\section{Spin-dependent recombination at an interface dangling bond}

A $P_b$ centre is a silicon dangling bond at the Si/SiO$_2$ interface; the symbol does not denote the element lead. This appendix derives how strongly magnetic resonance changes recombination through such a centre in two models. In the L\'epine model the spins of independent electrons carry a thermal polarisation. In the Kaplan--Solomon--Mott model two electrons form a pair that stays together until it recombines or dissociates.

\subsection{Premises and conventions}

The neutral centre is modelled as one non-degenerate orbital holding one electron of spin $1/2$. A second electron is captured into the same orbital. The Pauli principle then requires the two-electron spin state to be the singlet. Capture is taken to conserve spin, so it proceeds from the singlet component of the initial state. Each electron capture is taken to be followed by one hole capture, so captures count recombination events. Carrier densities and the density of neutral centres are held fixed when the resonance is switched on.

In all tensor products the first factor is the defect spin ($d$) and the second is the other electron ($e$). The arrows $\uparrow,\downarrow$ denote the eigenvalues $\pm1$ of $\sigma_z$ along the magnetic field $B$. The Zeeman energy of spin $i$ is $\tfrac12 g_i\mu_B B\sigma_z$ with $g_i>0$. The projector on the singlet is
\begin{equation}
P_S=\tfrac14\left(1-\boldsymbol\sigma_d\cdot\boldsymbol\sigma_e\right),
\label{eq:proj}
\end{equation}
because $\boldsymbol\sigma_d\cdot\boldsymbol\sigma_e$ equals $-3$ in the singlet and $+1$ in the triplet.

\subsection{Thermal polarisation: the L\'epine model}

Let the conduction electrons be non-degenerate, and let both spin species be in thermal equilibrium at temperature $T$ before capture. Boltzmann weights give
\begin{equation}
p_i=\langle\sigma_z\rangle_i
=\frac{e^{-x_i}-e^{x_i}}{e^{-x_i}+e^{x_i}}=-\tanh x_i,
\qquad x_i=\frac{g_i\mu_B B}{2k_BT}.
\label{eq:pol}
\end{equation}
Independent spins have the product density matrix
\begin{equation}
\rho=\tfrac14(1+p_d\sigma_z)\otimes(1+p_e\sigma_z).
\end{equation}
In the trace of $P_S\rho$ the terms with $\sigma_x\otimes\sigma_x$ and $\sigma_y\otimes\sigma_y$ vanish, while $\langle\sigma_z\otimes\sigma_z\rangle=p_dp_e$. Hence
\begin{equation}
\mathrm{Tr}(P_S\rho)=\tfrac14(1-q),\qquad
q=p_dp_e=\tanh x_d\tanh x_e .
\label{eq:singlet}
\end{equation}
The two minus signs in the polarisations cancel, so $q>0$.

The recombination rate is $R=C\,\mathrm{Tr}(P_S\rho)$, where $C$ is fixed by the densities and by the capture strength of the singlet. Saturation of the defect resonance equalises the two defect populations, so $p_d=0$ and the rate becomes $C/4$. The relative change is therefore
\begin{equation}
\left(\frac{\Delta R}{R}\right)_{\mathrm L}
=\frac{q}{1-q}
=\frac{\sinh x_d\sinh x_e}{\cosh(x_d-x_e)} .
\label{eq:lepine}
\end{equation}
The last form follows on multiplying numerator and denominator by $\cosh x_d\cosh x_e$. For small $x_d$ and $x_e$ the leading term is
\begin{equation}
\left(\frac{\Delta R}{R}\right)_{\mathrm L}\simeq x_dx_e
=\frac{g_dg_e\mu_B^2B^2}{4k_B^2T^2},
\label{eq:square}
\end{equation}
which becomes $(g\mu_BB/2k_BT)^2$ for equal $g$ factors. The change is quadratic in the field because it needs both polarisations.

\subsection{Spin states of a weakly coupled pair}

Now let the defect electron and a second electron, trapped nearby, form a pair. The singlet component recombines at rate $r>0$. Every pair, whatever its spin state, dissociates at rate $d>0$. Spin-lattice relaxation during the life of the pair is left out of the model. With Larmor frequencies $\omega_i=g_i\mu_BB/\hbar$ and an exchange coupling $J$ expressed as an angular frequency, the Hamiltonian is
\begin{equation}
\frac{H}{\hbar}=\tfrac12\left(\omega_d\,\sigma_z\otimes1+\omega_e\,1\otimes\sigma_z\right)
+\tfrac J4\,\boldsymbol\sigma_d\cdot\boldsymbol\sigma_e .
\end{equation}
The density matrix of a pair formed at $t=0$ obeys
\begin{equation}
\dot\rho=-\frac{i}{\hbar}[H,\rho]-\frac r2\{P_S,\rho\}-d\,\rho .
\label{eq:liouville}
\end{equation}

The parallel states $|\uparrow\uparrow\rangle$ and $|\downarrow\downarrow\rangle$ are eigenstates of $H$ and are annihilated by $P_S$. Without microwaves they dissociate and contribute nothing to recombination.

In the antiparallel space spanned by $|\uparrow\downarrow\rangle$ and $|\downarrow\uparrow\rangle$, introduce Pauli matrices $\tau_x,\tau_y,\tau_z$. There $\boldsymbol\sigma_d\cdot\boldsymbol\sigma_e=-1+2\tau_x$, so, apart from a constant in $H$,
\begin{equation}
\frac H\hbar\to\tfrac12(\delta\,\tau_z+J\,\tau_x),\qquad
P_S\to\tfrac12(1-\tau_x),\qquad \delta=\omega_d-\omega_e .
\label{eq:sub}
\end{equation}
Take $\delta>0$ and write the antiparallel block as $\tfrac12(n+x\tau_x+y\tau_y+z\tau_z)$. With $k=d+r/2$, equation~\eqref{eq:liouville} gives
\begin{equation}
\begin{aligned}
\dot n&=-kn+\tfrac r2x, & \dot x&=-kx+\tfrac r2n-\delta y,\\
\dot y&=-ky+\delta x-Jz, & \dot z&=-kz+Jy .
\end{aligned}
\label{eq:bloch}
\end{equation}

Independent spins quantised along the field start with $x=y=0$, with antiparallel weight $n_0$ and with some difference $z_0$ between the two antiparallel populations. Let capitals denote integrals over time from $0$ to $\infty$. Integration of \eqref{eq:bloch} gives
\begin{equation}
\begin{aligned}
n_0&=kN-\tfrac r2X, & 0&=kX-\tfrac r2N+\delta Y,\\
0&=kY-\delta X+JZ, & z_0&=kZ-JY .
\end{aligned}
\label{eq:integrated}
\end{equation}
The probability of recombination from this block is
\begin{equation}
Y_a=r\int_0^\infty\mathrm{Tr}(P_S\rho)\,dt=\tfrac r2(N-X).
\label{eq:ya}
\end{equation}

Equation~\eqref{eq:liouville} keeps $\rho$ positive, since its solution has the form $K(t)\rho(0)K^\dagger(t)$. Therefore $|y|$ and $|z|$ do not exceed $n$, and $|Y|,|Z|\le N$. The third relation in \eqref{eq:integrated} then yields
\begin{equation}
\frac{|X|}{N}\le\frac{k+|J|}{\delta}.
\label{eq:bound}
\end{equation}
A weakly coupled pair is defined by $\delta\gg k+|J|$. In this limit $X/N\to0$ and $N\to n_0/k$, so
\begin{equation}
Y_a\to\frac{r}{2k}\,n_0=\frac{r}{r+2d}\,n_0 .
\label{eq:anti}
\end{equation}
Each antiparallel state is half singlet and recombines at rate $r/2$, in competition with dissociation at rate $d$.

For $z_0=0$ the correction follows in closed form. The last two relations in \eqref{eq:integrated} give $Y=\delta kX/(k^2+J^2)$. Inserting this in the second relation gives
\begin{equation}
X=\frac{r}{2k}\,c\,N,\qquad c=\frac{k^2+J^2}{k^2+J^2+\delta^2}.
\end{equation}
The first relation and \eqref{eq:ya} then lead to
\begin{equation}
Y_a=\frac{r(2k-rc)}{4k^2-r^2c}\,n_0
=\frac{r}{r+2d}\,(1-\eta)\,n_0,\qquad
\eta=\frac{2rdc}{4k^2-r^2c}.
\label{eq:eta}
\end{equation}
The fraction $\eta$ vanishes as $\delta\to\infty$.

\subsection{Yield under microwaves}

Let resonant microwaves flip the defect spin at rate $w$ in either direction and leave the other spin unchanged. They connect $|\uparrow\uparrow\rangle$ with $|\downarrow\uparrow\rangle$ and $|\downarrow\downarrow\rangle$ with $|\uparrow\downarrow\rangle$. The drive is modelled as an exchange of populations, with the limit of large $\delta$ taken first, so that $w\ll\delta$. If $u$ and $v$ are the total parallel and antiparallel populations, then
\begin{equation}
\dot u=-du-w(u-v),\qquad \dot v=-kv-w(v-u).
\end{equation}
For spins that are independent at pair formation, the initial weights are $u_0=(1+q)/2$ and $v_0=(1-q)/2$. Time integration gives
\begin{equation}
u_0=(d+w)U-wV,\qquad v_0=(k+w)V-wU .
\end{equation}
Elimination of $U$, together with $u_0+v_0=1$, gives
\begin{equation}
V=\frac{v_0d+w}{kd+w(k+d)} .
\end{equation}
The yield per pair is $\tfrac r2V$. Inserting $k=d+r/2$ leads to
\begin{equation}
Y(w)=\frac{r\left[\tfrac12(1-q)d+w\right]}{d(r+2d)+w(r+4d)} .
\label{eq:yw}
\end{equation}
Its two limits are
\begin{equation}
Y(0)=\frac{1-q}{2}\,\frac{r}{r+2d},\qquad
Y(\infty)=\frac{r}{r+4d}.
\label{eq:limits}
\end{equation}
At saturation each pair spends equal times in parallel and antiparallel states. Its mean recombination rate is then $r/4$, whatever its initial spin state. Between the limits,
\begin{equation}
\frac{Y(w)-Y(0)}{Y(\infty)-Y(0)}=\frac{w}{w+w_s},\qquad
w_s=\frac{d(r+2d)}{r+4d},
\label{eq:sat}
\end{equation}
so half of the full change is reached at $w=w_s$, and saturation means $w\gg w_s$.

\subsection{Comparison of the two models}

At a fixed rate of pair formation, the relative change of the recombination rate equals that of the yield. With $s=r/(r+4d)$, the ratio of the two limits in \eqref{eq:limits} is $(1+s)/(1-q)$. Therefore
\begin{equation}
\frac{\Delta Y}{Y}=\frac{s+q}{1-q},\qquad s=\frac{r}{r+4d}.
\label{eq:unified}
\end{equation}
This expression contains both models.

If pairs form with random spins, then $q=0$. The yield rises from $\tfrac12 r/(r+2d)$ to $r/(r+4d)$, which is the Kaplan--Solomon--Mott result. The relative change is $s$, and it coincides with the saturated yield. For field-independent $r$ and $d$ it does not depend on the field, because the field enters through $q$ and $\delta$, and both have dropped out.

If dissociation is fast, $r/d\to0$, then $s\to0$ and \eqref{eq:unified} reduces to the L\'epine result \eqref{eq:lepine}. The dark yield becomes $(r/d)(1-q)/4$, which is proportional to the singlet probability \eqref{eq:singlet}. The models thus differ in the memory of the pair. When $r/d$ is finite, recombination depletes the antiparallel pairs and leaves an excess of parallel ones, which the microwaves convert. This imbalance needs no thermal polarisation.

\subsection{Numerical illustration: a model $P_b$ centre at X band}

Take a microwave frequency of 9.4 GHz and a temperature of 300 K. The model pair has assumed $g$ factors $g_d=2.005$ and $g_e=2.000$. Resonance of the defect spin then occurs at $B=h\nu/(g_d\mu_B)$, which is 335 mT.

Equation~\eqref{eq:lepine} gives a L\'epine change of 0.564 ppm. At half the field and half the frequency it falls to 0.141 ppm, in line with the quadratic law \eqref{eq:square}.

For the pair, assume $r=2000$ s$^{-1}$, $d=1000$ s$^{-1}$ and $J=60000$ s$^{-1}$. The difference of the Larmor frequencies, $\delta/2\pi$, is 23.4 MHz. With these values $\eta$ is smaller than $q$. The drive that gives half of the full change is $w_s=667$ s$^{-1}$, more than a thousand times smaller than $\delta$, which leaves room for $w_s\ll w\ll\delta$.

In the weak-coupling limit the yield rises from 25.0 percent to 33.3 percent at saturation. The relative change is 33.3 percent, of which thermal polarisation contributes 0.752 ppm. In this model the pair mechanism exceeds the L\'epine change by more than five orders of magnitude. Halving the field leaves the value of $s$ unchanged.

The curves for the two microwave frequencies level off at small $r/d$, each at its own L\'epine value, and merge with the curve for random spins at large $r/d$. Plotted is the relative change \eqref{eq:unified} in the weak-coupling limit against $r/d$, for 9.4 GHz and 94 GHz, with the temperature held at 300 K and the $g$ factors at the values above. The higher frequency, and with it the higher resonance field, raises the L\'epine plateau and moves the crossover to larger $r/d$.

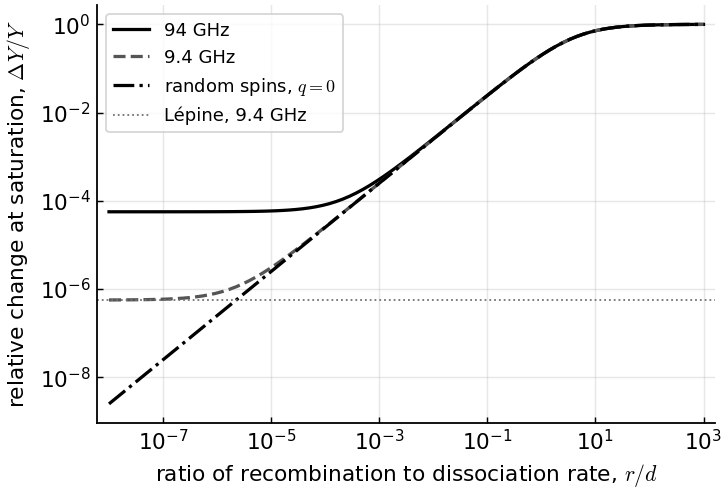

